# Four nodes for the source resistance of a cold HEMT

Dear colleague,

Your question is how much the source resistance rises when the barrier between cap and channel becomes more resistive on cooling. A network of four nodes and six resistors answers it with the same resistance as the continuous structure, at any barrier resistivity.

## Premises and the statement to be shown

The cap has sheet resistance $R_1$ and the channel $R_2$. They run side by side over a length $L$ and a width $W$, and the barrier between them has resistivity $\rho$ (resistance times area). All three are constant and ohmic, and nothing varies across the width. The current enters the cap at $x=0$ and leaves by the channel at $x=L$. The other two ends, channel at $x=0$ and cap at $x=L$, carry no external current. $R$ is the resistance between the entry and the exit, without any metal contact resistance.

With

$$S=R_1+R_2,\qquad a=\sqrt{\rho/S},\qquad \lambda=L/a,$$

the general statement is

$$RW=\frac{R_1R_2L}{S}+\frac{a\left[(R_1^2+R_2^2)\cosh\lambda+2R_1R_2\right]}{S\sinh\lambda}.\tag{1}$$

## From the strip to four nodes

Let $I_1,I_2$ be the currents per unit width towards larger $x$, and $V_1,V_2$ the potentials. Ohm's law and current conservation give

$$V_1'=-R_1I_1,\quad V_2'=-R_2I_2,\quad I_1'=-\frac{V_1-V_2}{\rho},\quad I_2'=+\frac{V_1-V_2}{\rho}.$$

The total $J=I_1+I_2$ is therefore constant. Two combinations separate the problem:

$$P=\frac{R_2V_1+R_1V_2}{S},\qquad u=V_1-V_2,\qquad i=\frac{R_1I_1-R_2I_2}{S}.$$

They obey $P'=-R_1R_2J/S$, $u'=-Si$ and $i'=-u/\rho$, so that $u''=u/a^2$. The currents follow as $I_1=R_2J/S+i$ and $I_2=R_1J/S-i$.

Name the four ends: $A$ is the cap at $x=0$, $B$ the cap at $x=L$, $C$ the channel at $x=0$, and $D$ the channel at $x=L$. Subscripts $0$ and $L$ mark the values at the two positions. With the abbreviations

$$p=\frac{\lambda}{\sinh\lambda},\qquad q=\lambda\coth\lambda,$$

the solution for $u$ with given end values yields

$$i_0=\frac{q\,u_0-p\,u_L}{SL},\qquad i_L=\frac{p\,u_0-q\,u_L}{SL},\qquad J=\frac{S\,(P_0-P_L)}{R_1R_2L}.$$

The current entering at $A$ is thus

$$I_1(0)=\frac{P_0-P_L}{R_1L}+\frac{q\,u_0-p\,u_L}{SL}.$$

The negative coefficient of $V_B$ in this expression is the conductance between $A$ and $B$, and the other pairs follow in the same way. Per unit width,

$$g_{AB}=\frac{R_2/R_1+p}{SL},\qquad g_{CD}=\frac{R_1/R_2+p}{SL},$$

$$g_{AC}=g_{BD}=\frac{q-1}{SL},\qquad g_{AD}=g_{BC}=\frac{1-p}{SL}.$$

For $\lambda>0$ we have $\sinh\lambda>\lambda>\tanh\lambda$, so all six are positive and can be built from ordinary resistors.

This is also the smallest resistor network with the strip's response at all four ends. Four ends that can be held at independent potentials need four nodes. To read off a conductance, put one node at unit potential, ground the other three and measure the current leaving at one of them. The response therefore fixes each of the six conductances, and none of them is zero.

## Solving the network

Now forget the strip and apply Kirchhoff's current law to the six resistors. A current $J$ per unit width enters at $A$ and leaves at $D$, while $B$ and $C$ float.

**Sum of the currents entering at A and C.** Since $g_{AB}+g_{AD}=1/(R_1L)$ and $g_{BC}+g_{CD}=1/(R_2L)$, the quantities $p$ and $q$ cancel, and

$$P_0-P_L=\frac{R_1R_2L}{S}J.$$

**Node A and node B.** With this drop inserted, the two balances become

$$q\,u_0-p\,u_L=R_1LJ,\qquad q\,u_L-p\,u_0=R_2LJ.$$

Because $q^2-p^2=\lambda^2$, their solution is

$$u_0=\frac{LJ}{\lambda^2}(qR_1+pR_2),\qquad u_L=\frac{LJ}{\lambda^2}(pR_1+qR_2).$$

**Voltage from A to D.** From $V_1=P+R_1u/S$ and $V_2=P-R_2u/S$,

$$V_A-V_D=P_0-P_L+\frac{R_1u_0+R_2u_L}{S}.$$

Division by $J$ gives the closed form of the network:

$$RW=\frac{L}{S}\left[R_1R_2+\frac{q(R_1^2+R_2^2)+2pR_1R_2}{\lambda^2}\right].\tag{2}$$

Inserting $p$, $q$ and $L/\lambda=a$ turns (2) into (1), term by term.

## The general statement by a separate route

Equation (1) also follows from the strip without the network. The conditions $I_1(0)=J$ and $I_1(L)=0$ select

$$I_1(x)=\frac{J}{S}\left[R_2+\frac{R_1\sinh\frac{L-x}{a}-R_2\sinh\frac{x}{a}}{\sinh\lambda}\right].$$

Walk along the cap from $x=0$ to $x=L$, then cross the barrier there. The cap contributes

$$\int_0^L R_1I_1\,dx=J\left[\frac{R_1R_2L}{S}+\frac{aR_1(R_1-R_2)(\cosh\lambda-1)}{S\sinh\lambda}\right],$$

and the crossing contributes

$$u(L)=-\rho\,I_1'(L)=\frac{aJ\,(R_1+R_2\cosh\lambda)}{\sinh\lambda}.$$

Over the common denominator $S\sinh\lambda$, the two hyperbolic numerators add up to

$$R_1(R_1-R_2)(\cosh\lambda-1)+(R_1+R_2)(R_1+R_2\cosh\lambda)=(R_1^2+R_2^2)\cosh\lambda+2R_1R_2,$$

which is (1).

## Numbers for a model device

I assume a cap of 150 Ω per square, a channel of 60 Ω per square and a coupled length of 1000 nm. The barrier resistivity is assumed to be 2 × 10⁻⁷ Ω cm² before the rise and 2 × 10⁻⁶ Ω cm² after it. The sheet resistances stay fixed, so the comparison isolates the barrier. The results belong to this model device.

| Quantity | Before the rise | After the rise |
|---|---|---|
| $a$ (nm) | 309 | 976 |
| $\lambda$ | 3.24 | 1.02 |
| $1/g_{AB}$ (Ω mm) | 0.321 | 0.169 |
| $1/g_{CD}$ (Ω mm) | 0.0762 | 0.0628 |
| $1/g_{AC}=1/g_{BD}$ (Ω mm) | 0.0933 | 0.641 |
| $1/g_{AD}=1/g_{BC}$ (Ω mm) | 0.282 | 1.35 |
| $RW$, nodal equations (Ω mm) | 0.0834 | 0.269 |
| $RW$, equation (1) (Ω mm) | 0.0834 | 0.269 |

The last two rows are computed separately: one by inverting the conductance matrix of the network with $D$ grounded, the other from (1). They agree. Raising $\rho$ by a factor of 10 raises the source resistance by a factor of 3.22.

## Comparison with a plain ladder

A tempting shortcut is a plain ladder: two rails $R_1L$ and $R_2L$, joined at each end by a rung of $2\rho/L$. It has two parallel paths from $A$ to $D$, hence

$$(RW)_{\text{ladder}}=\frac{(R_1L+2\rho/L)(R_2L+2\rho/L)}{SL+4\rho/L}.$$

For the raised barrier this gives 0.250 Ω mm, which is below the 0.269 Ω mm of the strip.

The limit $\rho\to\infty$ at fixed $R_1,R_2,L$ shows where the difference comes from. Expanding both formulas gives

$$RW\to\frac{\rho}{L}+\frac{SL}{3},\qquad (RW)_{\text{ladder}}\to\frac{\rho}{L}+\frac{SL}{4},$$

with corrections that vanish as $1/\rho$. In the strip the barrier current becomes uniform, so $I_1=J(1-x/L)$, and the mean square current in each layer is $J^2/3$. In the ladder each rail carries $J/2$ over its whole length, with mean square $J^2/4$.

$RW$ is plotted against the barrier resistivity $\rho$ for the strip and the plain ladder, with the sheet resistances fixed at $R_1=$ 150 Ω and $R_2=$ 60 Ω per square and the length at $L=$ 1000 nm. The ladder lies below the strip throughout the plotted range, and on the logarithmic scale the two curves nearly merge at large $\rho$. Towards small $\rho$ both fall towards $R_1R_2L/S$, the strip more slowly.

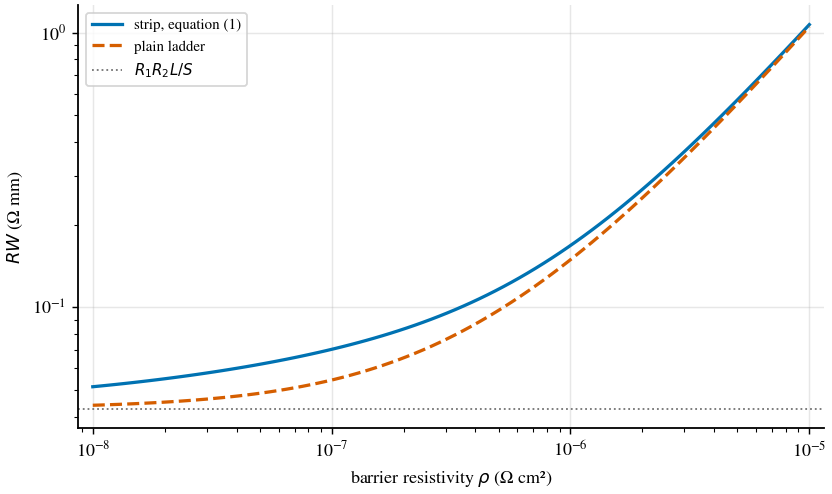

## Reading the barrier resistivity from a cold measurement

You can also run the result backwards. By Thomson's principle, the actual flow in an ohmic system minimises the dissipated power among all conserving flows with the same $J$. A small change of $\rho$ therefore changes the power, to first order, through the explicit factor $\rho$ alone:

$$\frac{d(RW)}{d\rho}=\int_0^L\left(\frac{I_1'}{J}\right)^2dx>0.$$

The integral is positive because $I_1$ must fall from $J$ to zero. So $RW$ rises steadily from $R_1R_2L/S$ at $\rho\to0$ without bound, and each value above $R_1R_2L/S$ belongs to one $\rho$.

For a made-up reading of 0.2 Ω mm on the model device, with the sheet resistances and length above, solving (1) gives $\rho=$ 1.32 × 10⁻⁶ Ω cm². To use this on your own device, first subtract the metal contact resistance, and insert the sheet resistances measured at the same cold temperature as $R$.